\section*{Locating threefold axes in $R\bar3c$ from coordinates with an unknown origin}

\textbf{Question.} I have atomic positions from a supercell of a model crystal with the corundum space group $R\bar3c$. The axes are right-handed and hexagonal, with assumed lengths $a=4.8$~\AA{} and $c=13.0$~\AA. The lattice consists of the integer triples and their sums with a centring vector, $\mathbf t_1=(\frac23,\frac13,\frac13)$ or $\mathbf t_2=(\frac13,\frac23,\frac23)$. The origin is arbitrary. Each row below pairs an atom with its image under an operation $A$ or $B$. Both have the linear part
\begin{equation}
W=\begin{pmatrix}0&-1&0\\1&-1&0\\0&0&1\end{pmatrix},
\end{equation}
the counterclockwise rotation by $2\pi/3$ about $\mathbf c$. The fractional coordinates were made for this exercise, rounded to three decimals and not reduced modulo 1.

\begin{center}
\begin{tabular}{c|ccc|ccc}
 & $x$ & $y$ & $z$ & $x'$ & $y'$ & $z'$\\ \hline
$A$ & 0.433 & 0.068 & 0.291 & 0.783 & 0.712 & 0.622\\
$A$ & 0.115 & 0.376 & 0.288 & 0.483 & 0.099 & 0.624\\
$A$ & 0.431 & 0.386 & 0.790 & 0.482 & 0.401 & 1.125\\ \hline
$B$ & 0.790 & 0.098 & 0.125 & 0.424 & 1.379 & 0.789\\
$B$ & 0.449 & 0.421 & 0.456 & 0.092 & 0.716 & 1.124\\
$B$ & 0.483 & 0.404 & 0.124 & 0.123 & 0.754 & 0.788
\end{tabular}
\end{center}

Are $A$ and $B$ rotations or screws, where are their axes, and with what errors? If they are screws, why does the group contain them when its symbol shows none?

\bigskip
\textbf{Answer.} Split each translation part into an intrinsic part, which identifies the operation, and a location part, which places it.

\subsection*{The splitting}

Write an operation as $(W,\mathbf w):\mathbf r\mapsto W\mathbf r+\mathbf w$, with $W$ of order $k$. Applying it $k$ times gives
\begin{equation}
(W,\mathbf w)^k=(I,Y\mathbf w),\qquad Y=I+W+\dots+W^{k-1}.
\end{equation}
This translation belongs to the group, so $Y\mathbf w$ is a lattice vector. The intrinsic part, or screw or glide vector,
\begin{equation}
\mathbf w_g=\frac1k\,Y\mathbf w,
\end{equation}
is therefore a lattice vector divided by $k$. Since $WY=YW=Y$, the matrix $Y/k$ projects onto the directions that $W$ leaves fixed. Moving the origin to $\mathbf p$ changes $\mathbf w$ into $\mathbf w+(W-I)\mathbf p$. Because $Y(W-I)=0$, the vector $\mathbf w_g$ is independent of the origin.

The remainder $\mathbf w-\mathbf w_g$ is the location part. For a rotation, screw, reflection or glide, the axis or plane consists of the points that are displaced by just $\mathbf w_g$:
\begin{equation}\label{eq:element}
(I-W)\mathbf r=\mathbf w-\mathbf w_g .
\end{equation}
A solution exists: the identity $(I-W)\sum_{j=1}^{k-1}jW^j=Y-kI$ shows that $\mathbf r=-\frac1k\sum_{j=1}^{k-1}jW^j\mathbf w$ is one. The others differ from it by vectors fixed by $W$.

For your matrix $k=3$ and $Y=\mathrm{diag}(0,0,3)$, so $\mathbf w_g=(0,0,w_3)$. The lattice vectors along $\mathbf c$ are its integer multiples, since the centred ones have a non-integer first component. Hence $m=3w_3$ is an integer, and $m\equiv1$ or $2\pmod 3$ defines a $3_1$ or $3_2$ screw. Equation~\eqref{eq:element} reads $x+y=w_1$, $-x+2y=w_2$. The three parameters to infer are thus $m$ and the position of the axis $(x_0,y_0,z)$:
\begin{equation}\label{eq:par}
m=3w_3,\qquad x_0=\frac{2w_1-w_2}{3},\qquad y_0=\frac{w_1+w_2}{3}.
\end{equation}

\subsection*{How the errors carry through}

Assume independent, isotropic Gaussian errors for the twelve positions, with an assumed standard deviation $s=0.02$~\AA{} per Cartesian component, rounding included. Take $W$, $a$ and $c$ as free of error.

Each pair estimates $\mathbf w$ by
\begin{equation}
\mathbf r'-W\mathbf r=(x'+y,\;y'-x+y,\;z'-z).
\end{equation}
In Cartesian axes $W$ becomes an orthogonal matrix $Q$, so this estimate has covariance $s^2(I+QQ^{T})=2s^2I$. The least-squares estimate from $N=3$ pairs is their mean, with covariance $(2s^2/N)I$.

The component along $\mathbf c$ determines $m$, and the perpendicular components determine the axis, so the errors of $m$ and of the axis position are uncorrelated. In the perpendicular plane
\begin{equation}
(I-Q)^{T}(I-Q)=2\left(1-\cos\tfrac{2\pi}{3}\right)I=3I,
\end{equation}
so solving Eq.~\eqref{eq:element} divides the error by $\sqrt3$. The axis is located to $s\sqrt{2/(3N)}=0.0094$~\AA{} per Cartesian direction. The fractional coordinates $x_0$ and $y_0$ are scalar products with reciprocal basis vectors of length $2/(\sqrt3\,a)$, which gives
\begin{equation}
\sigma_m=\frac{3s}{c}\sqrt{\frac2N}=0.0038,\qquad
\sigma_{x_0}=\sigma_{y_0}=\frac{2s}{3a}\sqrt{\frac2N}=0.0023.
\end{equation}

\subsection*{The inferred operations}

The means and Eq.~\eqref{eq:par} give:

\begin{center}
\begin{tabular}{c|ccc|ccc}
 & $w_1$ & $w_2$ & $w_3$ & $m$ & $x_0$ & $y_0$\\ \hline
$A$ & 0.8593 & 0.3543 & 0.3340 & 1.002 & 0.4548 & 0.4046\\
$B$ & 0.5207 & 0.6833 & 0.6653 & 1.996 & 0.1193 & 0.4013
\end{tabular}
\end{center}

The values of $m$ lie within $2\sigma_m$ of 1 and 2, respectively, and more than a hundred standard deviations from any other integer. \textbf{$A$ is a $3_1$ screw and $B$ is a $3_2$ screw.}

\subsection*{Where the screws come from}

The product $BA^{-1}=(I,\mathbf w_B-\mathbf w_A)$ must be a lattice translation. The data give
\begin{equation}
\mathbf w_B-\mathbf w_A=(-0.339,\;0.329,\;0.331),
\end{equation}
to be compared with $\mathbf t_2-\mathbf t_1=(-\frac13,\frac13,\frac13)$. The discrepancy $\mathbf e$ has Cartesian covariance $(4s^2/N)I$, so
\begin{equation}
\chi^2=\frac{N}{4s^2}\left[a^2(e_1^2-e_1e_2+e_2^2)+c^2e_3^2\right]=2.3.
\end{equation}
This is below the expectation value 3 for three degrees of freedom, and we adopt $\mathbf w_B-\mathbf w_A=\mathbf t_2-\mathbf t_1$.

Then $C=(I,-\mathbf t_1)A=(I,-\mathbf t_2)B$ is a single operation with $m=0$, a pure rotation. Both screws are this rotation followed by a centring translation, so the lattice letter $R$ and the threefold rotation already imply them.

Equation~\eqref{eq:par} is linear in $\mathbf w$. Adding $\mathbf t_1$ raises $m$ by 1 and moves the axis by $(\frac13,\frac13)$; adding $\mathbf t_2$ raises $m$ by 2 and moves it by $(0,\frac13)$. Subtracting these shifts from the two screw axes gives independent estimates of the rotation axis, $(0.1214,\,0.0712)$ and $(0.1193,\,0.0680)$. Their mean is
\begin{equation}
(x_C,y_C)=(0.1204,\;0.0696),
\end{equation}
with standard deviation $\sigma_{x_0}/\sqrt2=0.0016$ in each coordinate. With the origin on the axis of $C$, the operations become $A=(W,\mathbf t_1)$ and $B=(W,\mathbf t_2)$. The height of that origin remains free, because $(W-I)\mathbf c=0$.

The screw axes obtained from the single pairs by Eq.~\eqref{eq:par} are compared in the figure with the positions that the centring translations predict from the rotation axis at $(x_C,y_C)=(0.1204,\,0.0696)$, with the fractional coordinates drawn at right angles. The three estimates for $A$ cluster where the diagonal meets the horizontal line, displaced from the axis of $C$ by $(\frac13,\frac13)$. Those for $B$ cluster where the vertical line meets it, displaced by $(0,\frac13)$.

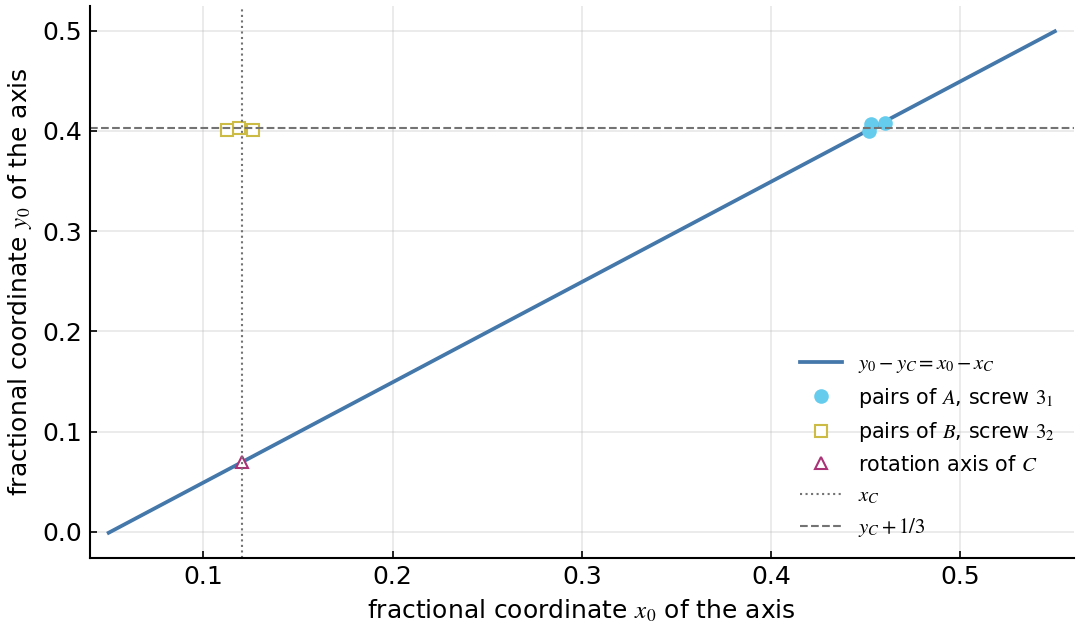

